\section*{Thickness tolerance of a bottom coating beyond leading order}

A bottom antireflective coating tuned to a reflection zero sends light back into the resist when its thickness is off by an error $e$. To leading order in $e$ the reflectance is
\begin{equation}
R_0=\left[\frac{\pi e\,|n_1^2-n_2^2|}{\lambda n_1}\right]^2 ,
\label{eq:lead}
\end{equation}
where $\lambda$ is the vacuum wavelength, $n_1$ the real index of the resist and $n_2$ the complex index of the coating. The substrate index does not appear, and a coating that is too thick reflects as much as one that is too thin by the same amount. Equation~(\ref{eq:lead}) assumes that $e$ is small. We drop that assumption below and find that the substrate index still cancels, but that an absorbing coating loses the symmetry between thick and thin.

\subsection*{The stack and its reflection zero}

A monochromatic plane wave travels at normal incidence from the resist into a coating of thickness $d$ on a substrate of complex index $n_3$. The three media are homogeneous, isotropic and nonmagnetic, their interfaces are flat and parallel, and their indices do not depend on $d$. Resist and substrate are half-spaces, so the reflectance $R$ is the fraction of the downward intensity in the resist that the layers below return.

With $z$ pointing into the wafer, a downward wave in medium $j$ varies as $\exp[\mathrm{i}(2\pi n_j z/\lambda-\omega t)]$. Absorption then corresponds to a positive imaginary part of the index. We write $n_2=n+\mathrm{i}\kappa$, with $n>0$, $\kappa\ge 0$ and $n_2\ne n_1$. The Fresnel coefficients for the electric field at the upper and lower faces of the coating are
\begin{equation}
\rho=\frac{n_1-n_2}{n_1+n_2},\qquad
\rho_s=\frac{n_2-n_3}{n_2+n_3}.
\end{equation}
The Airy formula for a single film gives the reflected amplitude $r$, and from it $R=|r|^2$:
\begin{equation}
r=\frac{\rho+\rho_s\exp(4\pi\mathrm{i}\,n_2 d/\lambda)}
{1+\rho\,\rho_s\exp(4\pi\mathrm{i}\,n_2 d/\lambda)} .
\label{eq:airy}
\end{equation}
We take as a premise that $r$ vanishes at the design thickness $d_0$:
\begin{equation}
\rho_s\exp(4\pi\mathrm{i}\,n_2 d_0/\lambda)=-\rho .
\label{eq:zero}
\end{equation}
This complex equation is two real conditions, one on modulus and one on phase. Through them the substrate decides which pairs of $n_2$ and $d_0$ give a zero.

\subsection*{Where the small error is assumed}

Put $d=d_0+e$ with $e>-d_0$, so that positive $e$ means too thick, and define
\begin{equation}
x=\frac{\pi e}{\lambda},\qquad \delta=2n_2x .
\end{equation}
Here $\delta$ is the complex phase of one pass through the thickness $e$. Inserting Eq.~(\ref{eq:zero}) into Eq.~(\ref{eq:airy}) gives
\begin{equation}
r=\frac{\rho\,[1-\exp(2\mathrm{i}\delta)]}{1-\rho^2\exp(2\mathrm{i}\delta)} .
\label{eq:finite}
\end{equation}
Both $n_3$ and $d_0$ have dropped out, and nothing has been expanded yet. The cancellation of the substrate index therefore follows from the zero condition and holds for errors of any allowed size.

Now multiply numerator and denominator by $\exp(-\mathrm{i}\delta)/(1-\rho^2)$ and use
\begin{equation}
\frac{2\rho}{1-\rho^2}=\frac{n_1^2-n_2^2}{2n_1n_2},\qquad
\frac{1+\rho^2}{1-\rho^2}=\frac{n_1^2+n_2^2}{2n_1n_2}.
\end{equation}
The result is
\begin{equation}
r=\frac{-\mathrm{i}\,(n_1^2-n_2^2)\sin\delta}
{2n_1n_2\cos\delta-\mathrm{i}\,(n_1^2+n_2^2)\sin\delta}
=-\frac{\mathrm{i}x\,(n_1^2-n_2^2)}{n_1D},
\end{equation}
where the second form follows on dividing through by $\sin\delta$ and writing $2n_2=\delta/x$. The reflectance thus has the closed form
\begin{equation}
R=\frac{R_0}{|D|^2},\qquad
D=\delta\cot\delta-\mathrm{i}x\,\frac{n_1^2+n_2^2}{n_1}.
\label{eq:closed}
\end{equation}
As $e$ goes to zero, $D$ goes to 1. The small-error assumption enters at this one point: Eq.~(\ref{eq:lead}) is Eq.~(\ref{eq:closed}) with $D$ replaced by 1. The replacement is justified when $|\delta|\ll1$ and $|x|\,|n_1^2+n_2^2|/n_1\ll1$.

\subsection*{The first correction}

With $\delta\cot\delta=1-\delta^2/3+O(\delta^4)$ and $n_2^2=n^2-\kappa^2+2\mathrm{i}n\kappa$,
\begin{equation}
D=1+\frac{2n\kappa}{n_1}\,x
-\mathrm{i}\,\frac{n_1^2+n^2-\kappa^2}{n_1}\,x
-\frac{4}{3}\,n_2^2x^2+O(x^4).
\label{eq:series}
\end{equation}
The two terms linear in $x$ act differently. The real one changes the modulus of $r$ at first order. The imaginary one turns the phase of $r$ at first order and reaches the modulus at second order. Taking the squared modulus gives $|D|^2=1+ax+bx^2+O(x^3)$, with
\begin{equation}
a=\frac{4n\kappa}{n_1},\qquad
b=\frac{|n_1^2+n_2^2|^2}{n_1^2}-\frac{8}{3}\,(n^2-\kappa^2).
\end{equation}
Its reciprocal yields
\begin{equation}
R=R_0\left[1-ax+(a^2-b)\,x^2+O(x^3)\right].
\label{eq:second}
\end{equation}
For $\kappa>0$ the first correction is the term $-ax$, which can be written with a length $L$:
\begin{equation}
R\simeq R_0\left(1-\frac{e}{L}\right),\qquad
L=\frac{n_1\lambda}{4\pi n\kappa}.
\label{eq:first}
\end{equation}
At this order a thick coating reflects less than Eq.~(\ref{eq:lead}) predicts, and a thin one reflects more, by the fraction $|e|/L$ in each case.

The asymmetry comes from absorption. For $\kappa=0$ both $\delta$ and $n_2^2$ are real, and reversing the sign of $e$ turns $D$ into its complex conjugate. The reflectance is then even in $e$, and the relative correction starts with $-bx^2$.

\subsection*{Effect on the thickness window}

Suppose the process requires $R\le R_{\max}$. Equation~(\ref{eq:lead}) allows errors between $-e_0$ and $+e_0$, where
\begin{equation}
e_0=\frac{\lambda n_1\sqrt{R_{\max}}}{\pi\,|n_1^2-n_2^2|}.
\end{equation}
With the correction, the square root of Eq.~(\ref{eq:first}) puts the edges of the window at $|e|\,[1-e/(2L)]\simeq e_0$. One iteration, starting from $e=\pm e_0$, gives
\begin{equation}
e_\pm=\pm e_0+\frac{e_0^2}{2L}+O(e_0^3).
\label{eq:window}
\end{equation}
Both edges move toward greater thickness by the same amount. To this order the window keeps its width $2e_0$, and its centre lies $e_0^2/(2L)$ above the thickness of zero reflection.

\subsection*{Size of the correction for a KrF coating}

Take KrF light at $\lambda=248$~nm and an error of $\pm4$~nm in an organic coating on silicon. The photon energy, 5.00~eV, exceeds the direct gap of silicon, 3.35~eV (compiled value, Tiago 2004), so we represent the wafer by an absorbing model substrate with the assumed index $n_3=1.6+3.6\,\mathrm{i}$. We also assume $n_1=1.75$ for the resist and $n=1.5$ for the coating. The numbers that follow belong to this model stack.

Solving Eq.~(\ref{eq:zero}) numerically for the two remaining parameters gives a zero at $\kappa=0.457$ and $d_0=58.6$~nm. The substrate index is not needed after this step.

For the stated error $|x|=0.0507$, and the two quantities assumed small are $|\delta|=0.159$ and $|x|\,|n_1^2+n_2^2|/n_1=0.153$. In Eq.~(\ref{eq:series}) the imaginary linear term has magnitude 0.148 and the real one 0.0397, so the larger of the two goes into the phase. The real one sets $L=50.4$~nm and a relative correction of
\begin{equation}
\frac{|e|}{L}=7.94\,\% .
\end{equation}
The table compares the three expressions for the reflectance.

\begin{center}
\begin{tabular}{cccc}
\hline
$e$ (nm) & Leading order, & First correction, & Closed form,\\
 & Eq.~(\ref{eq:lead}) & Eq.~(\ref{eq:first}) & Eq.~(\ref{eq:closed})\\
\hline
$-4$ & 0.2449\,\% & 0.2644\,\% & 0.2636\,\%\\
$+4$ & 0.2449\,\% & 0.2255\,\% & 0.2248\,\%\\
\hline
\end{tabular}
\end{center}

The next term of Eq.~(\ref{eq:second}), $(a^2-b)x^2$, amounts to $-0.31\,\%$ of $R_0$ for either sign of $e$. In both rows the difference left between Eq.~(\ref{eq:first}) and the closed form is less than a tenth of the first correction.

The plot below shows the ratio $R/R_0$ against the error $e$ for the model stack, with $\lambda=248$~nm, $n_1=1.75$ and $n_2=1.5+0.457\,\mathrm{i}$ held fixed. The closed form lies above the leading-order value of 1 for a thin coating and below it for a thick one. The straight line $1-e/L$ is its tangent at $e=0$ and follows it closely between the marks at $\pm4$~nm, but overestimates the reflectance at the larger errors shown, on either side.

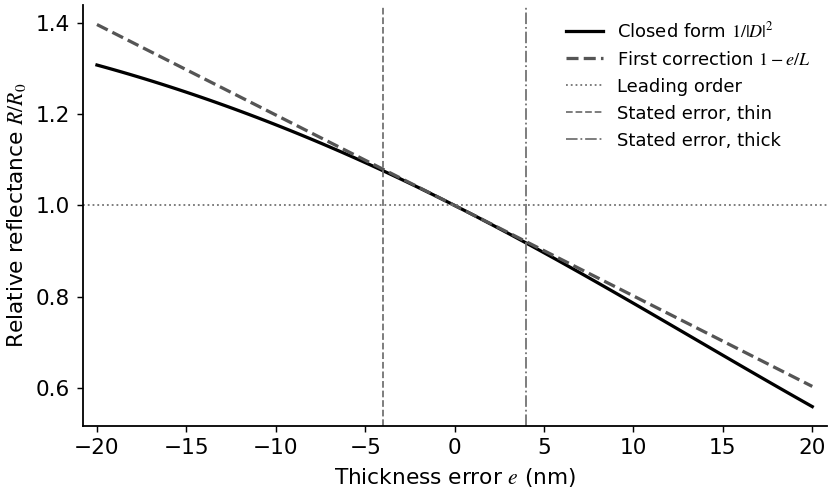

Now set a limit of $R_{\max}=0.25\,\%$. The leading-order formula gives $e_0=4.04$~nm and passes both errors, whereas the closed form shows that the thin coating exceeds the limit. Equation~(\ref{eq:window}) moves the window by 0.16~nm, to edges at $-3.88$~nm and $+4.20$~nm. Solving Eq.~(\ref{eq:closed}) numerically puts them at $-3.90$~nm and $+4.23$~nm. If the target thickness is raised above $d_0$ by that shift of 0.16~nm, the same $\pm4$~nm variation gives 0.242\,\% on the thin side and 0.242\,\% on the thick side, and both meet the limit.